## Phonon-assisted tunnelling rate of self-trapped surface hydrogen

### Statement

A hydrogen atom tunnels between two equivalent adsorption sites, each of which it deforms. To leading order in the tunnelling matrix element $J$, and for classical lattice modes, the hop rate to one neighbour is

$$W=\frac{J^2}{\hbar}\sqrt{\frac{\pi}{4E_c k_BT}}\;e^{-E_c/k_BT}.$$

Here $E_c$ is the coincidence energy: the least lattice energy, measured from the relaxed configuration around the occupied site, at which the two site energies agree. $J$ is the bare off-diagonal element at fixed lattice coordinates, not reduced by any lattice overlap, so the two levels are split by $2|J|$ at coincidence.

### Model and conventions

The atom has one state per site, $|1\rangle$ and $|2\rangle$. The lattice has harmonic modes with mass-weighted coordinates $Q_j$, momenta $P_j$ and frequencies $\omega_j$. The Hamiltonian is

$$H=H_1|1\rangle\langle1|+H_2|2\rangle\langle2|+J\big(|1\rangle\langle2|+|2\rangle\langle1|\big),$$

$$H_s=\sum_j\tfrac12\big(P_j^2+\omega_j^2Q_j^2\big)-\sum_j g_{sj}Q_j ,\qquad s=1,2,$$

with real $J$ independent of $Q_j$. Equivalent sites have equal relaxation energies, $\sum_j g_{1j}^2/\omega_j^2=\sum_j g_{2j}^2/\omega_j^2$.

Let $c_j=g_{1j}-g_{2j}$. The energy gap is $X=H_2-H_1=\sum_jc_jQ_j$. With the atom on site 1 the modes are centred at $g_{1j}/\omega_j^2$. Writing $g_{1j}=\tfrac12(g_{1j}+g_{2j})+\tfrac12c_j$ and using the equal relaxation energies gives the mean gap

$$\lambda=\sum_j\frac{c_jg_{1j}}{\omega_j^2}=\sum_j\frac{c_j^2}{2\omega_j^2}.$$

For displacements $u_j$ from these centres, coincidence requires $\sum_jc_ju_j=-\lambda$. Minimising $\tfrac12\sum_j\omega_j^2u_j^2$ under this constraint gives $u_j=-c_j/(2\omega_j^2)$, hence

$$E_c=\frac18\sum_j\frac{c_j^2}{\omega_j^2}=\frac{\lambda}{4}.$$

The two energy curves cross at $X=0$, at a height $E_c$ above their equal minima at $X=\pm\lambda$. Each curve gives the least energy of $H_1$ or $H_2$ at a fixed gap $X$, measured from the relaxed configuration and without the coupling $J$. In the scaled variables $X/\lambda$ and energy$/E_c$ the curves contain no further parameter.

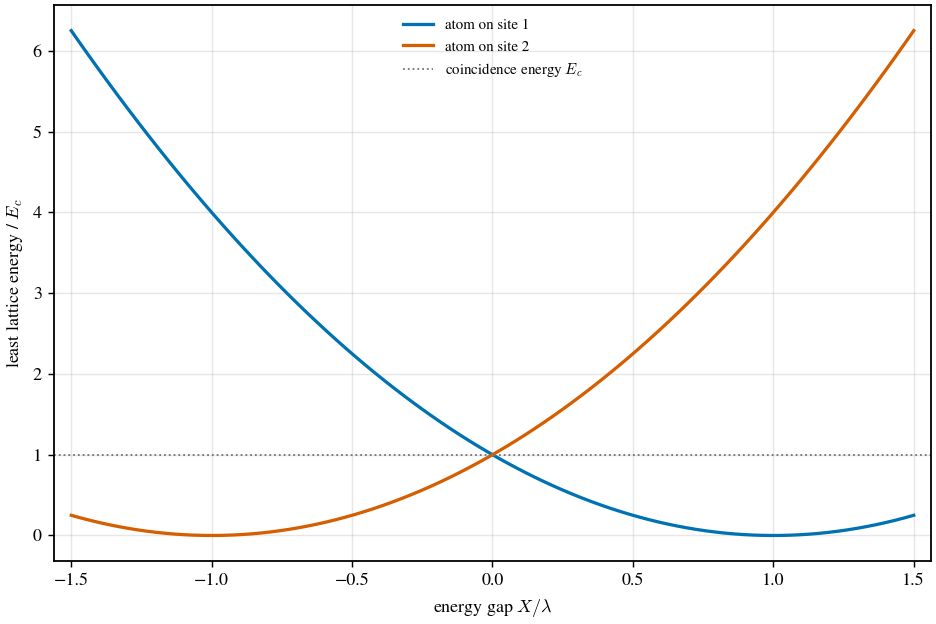

### Values for a model of H on Ni(111)

The assumed parameters are $J=$ 1 meV and $E_c=$ 0.2 eV. The rates are therefore those of the model.

| $T$ (K) | $E_c/k_BT$ | $W$ (s⁻¹) | bound $b$ |
|---|---|---|---|
| 300 | 7.74 | 8.18 × 10⁶ | 1.41 |
| 400 | 5.80 | 4.90 × 10⁷ | 1.16 |
| 500 | 4.64 | 1.40 × 10⁸ | 1.08 |

The last column is explained after the second derivation. The local Arrhenius energy follows from the stated rate:

$$-\frac{d\ln W}{d(1/k_BT)}=E_c-\tfrac12k_BT,$$

which is 187 meV at 300 K.

### First derivation: classical trajectories through coincidence

**Transfer in one crossing.** The lattice follows a classical trajectory on $H_1$. Near a coincidence at $t=0$ the gap is linearised, $X(t)=vt$. The first-order amplitude on site 2 is

$$a=-\frac{iJ}{\hbar}\int_{-\infty}^{\infty}\exp\!\left(\frac{ivt^2}{2\hbar}\right)dt .$$

The squared modulus of this Fresnel integral is $2\pi\hbar/|v|$, so the transfer probability is

$$p(v)=\frac{2\pi J^2}{\hbar|v|}.$$

**Frequency of crossings.** In classical equilibrium on site 1, each $u_j$ has variance $k_BT/\omega_j^2$ and each $P_j$ has variance $k_BT$, all independent. Thus $X$ is Gaussian with mean $4E_c$ and variance

$$\sum_j\frac{c_j^2k_BT}{\omega_j^2}=8E_ck_BT .$$

Its density at coincidence is

$$\rho(0)=\frac{1}{\sqrt{16\pi E_ck_BT}}\exp\!\left[-\frac{(4E_c)^2}{16E_ck_BT}\right]=\frac{e^{-E_c/k_BT}}{\sqrt{16\pi E_ck_BT}} .$$

The velocity $\dot X=\sum_jc_jP_j$ is independent of $X$ and has a normalised density $f(v)$. Trajectories with velocity $v$ that cross zero during $dt$ occupy an interval of length $|v|\,dt$ in $X$. Crossings therefore occur at the rate $\rho(0)|v|f(v)\,dv$, with both directions counted.

**Average.** Adding the probabilities of separate crossings gives

$$W=\rho(0)\int_{-\infty}^{\infty}|v|f(v)\,\frac{2\pi J^2}{\hbar|v|}\,dv=\frac{2\pi J^2}{\hbar}\rho(0).$$

The speed cancels. Inserting $\rho(0)$ and using $2\pi/\sqrt{16\pi}=\sqrt{\pi/4}$ yields the stated rate.

**Size of the crossing parameters.** Define $\Omega^2=\sum_jc_j^2/(8E_c)$. The root-mean-square sweep speed is then $\sigma=\Omega\sqrt{8E_ck_BT}$. For an assumed $\hbar\Omega=$ 25 meV at 300 K, $p(\sigma)=$ 0.00124. The passage time $\sqrt{\hbar/\sigma}$ satisfies $\Omega^2\hbar/\sigma=\hbar\Omega/\sqrt{8E_ck_BT}=$ 0.123; linearisation requires this ratio to be small.

### Second derivation: quantised modes and a time integral

**Golden rule.** Now the modes are quantum oscillators in equilibrium on site 1. Writing the energy delta function of Fermi's golden rule as a time integral gives

$$W_{\rm tot}=\frac{J^2}{\hbar^2}\int_{-\infty}^{\infty}G(t)\,dt,\qquad G(t)=\big\langle e^{iH_1t/\hbar}e^{-iH_2t/\hbar}\big\rangle_1 .$$

Since $H_2=H_1+X$, $G$ is the average of a time-ordered exponential of $-(i/\hbar)\int_0^tX(t')dt'$. For an operator linear in the oscillator coordinates, Wick's theorem ends the cumulant series at second order:

$$\ln G=-\frac{i\lambda t}{\hbar}-\frac1{\hbar^2}\int_0^t\!dt_1\int_0^{t_1}\!ds\;C(s),$$

$$C(s)=\sum_j\frac{\hbar c_j^2}{2\omega_j}\big[(n_j+1)e^{-i\omega_js}+n_je^{i\omega_js}\big],\qquad n_j=\frac1{e^{\hbar\omega_j/k_BT}-1}.$$

The double integral of $e^{\mp i\omega s}$ is $\mp it/\omega+(1-e^{\mp i\omega t})/\omega^2$. The terms linear in $t$ cancel $-i\lambda t/\hbar$. With $S_j=c_j^2/(2\hbar\omega_j^3)$, so that $\sum_jS_j\hbar\omega_j=4E_c$,

$$\ln G=-\sum_jS_j\big[(n_j+1)(1-e^{-i\omega_jt})+n_j(1-e^{i\omega_jt})\big].$$

**Removal of the elastic part.** For a continuous spectrum the oscillating terms vanish at long times, and $G\to G_\infty=\exp[-\sum_jS_j(2n_j+1)]$. This constant is the contribution in which no occupation number changes. The phonon-assisted rate is the integral of $G-G_\infty$.

**Shift of the time contour.** Set $t=\tau-i\hbar/(2k_BT)$ and $x_j=\hbar\omega_j/(2k_BT)$. Both exponentials then acquire the same weight $1/(2\sinh x_j)$. With

$$B(\tau)=\sum_j\frac{S_j\cos\omega_j\tau}{\sinh x_j},\qquad \coth x-\frac1{\sinh x}=\tanh\frac x2,$$

the rate becomes

$$W=\frac{J^2}{\hbar^2}\,e^{-\sum_jS_j\tanh(x_j/2)}\int_{-\infty}^{\infty}\Big[e^{B(\tau)-B(0)}-e^{-B(0)}\Big]d\tau .$$

**Classical limit.** Let $\hbar\to0$ with $c_j$, $\omega_j$, $T$ and $J$ fixed. The factor before the integral tends to $e^{-E_c/k_BT}$, because

$$\sum_jS_j\tanh\frac{x_j}{2}\to\sum_j\frac{S_j\hbar\omega_j}{4k_BT}=\frac{E_c}{k_BT}.$$

In the integral, $B(0)-B(\tau)$ grows as $1/\hbar^2$ at every fixed $\tau\neq0$, so the weight gathers at $\tau=0$. There

$$B(0)-B(\tau)\to\sum_jS_j\,\frac{\omega_j^2\tau^2}{2x_j}=\frac{4E_ck_BT}{\hbar^2}\tau^2 .$$

The remaining Gaussian integral is $\hbar\sqrt{\pi/(4E_ck_BT)}$. Multiplication by $J^2/\hbar^2$ and the exponential gives the stated rate.

**Bound on the exponential factor.** Let every mode in the nickel model satisfy $\hbar\omega_j\le k_B\Theta$, with the Debye temperature $\Theta=$ 450 K (compiled value, Wikipedia). Since $\tanh y/y$ decreases for $y>0$,

$$\frac{e^{-\sum_jS_j\tanh(x_j/2)}}{e^{-E_c/k_BT}}\le b=\exp\!\left[\frac{E_c}{k_BT}\left(1-\frac{\tanh y_\Theta}{y_\Theta}\right)\right],\qquad y_\Theta=\frac{\Theta}{4T}.$$

The table lists $b$. It bounds the exponential factor of the quantum expression, not the time integral.

### What each route assumes

**Both routes** assume equivalent sites, harmonic modes with linear coupling, a constant $J$ treated to leading order, and a lattice in equilibrium around the occupied site before each hop.

**The trajectory route** also assumes:

- classical lattice motion on $H_1$ up to the crossing;
- a linear gap during the passage time;
- no interference between the amplitudes of separate crossings.

**The quantum route** also assumes:

- a continuous, bounded phonon spectrum with finite $\sum_jS_j(2n_j+1)$;
- a function $B(\tau)$ that is absolutely integrable, with $\hbar^2\int|B|\,d\tau$ bounded as $\hbar\to0$, so that the long-time tail vanishes in the limit;
- $\hbar\omega_j/k_BT\to0$ at the last step, while the expression before that step holds for quantised modes.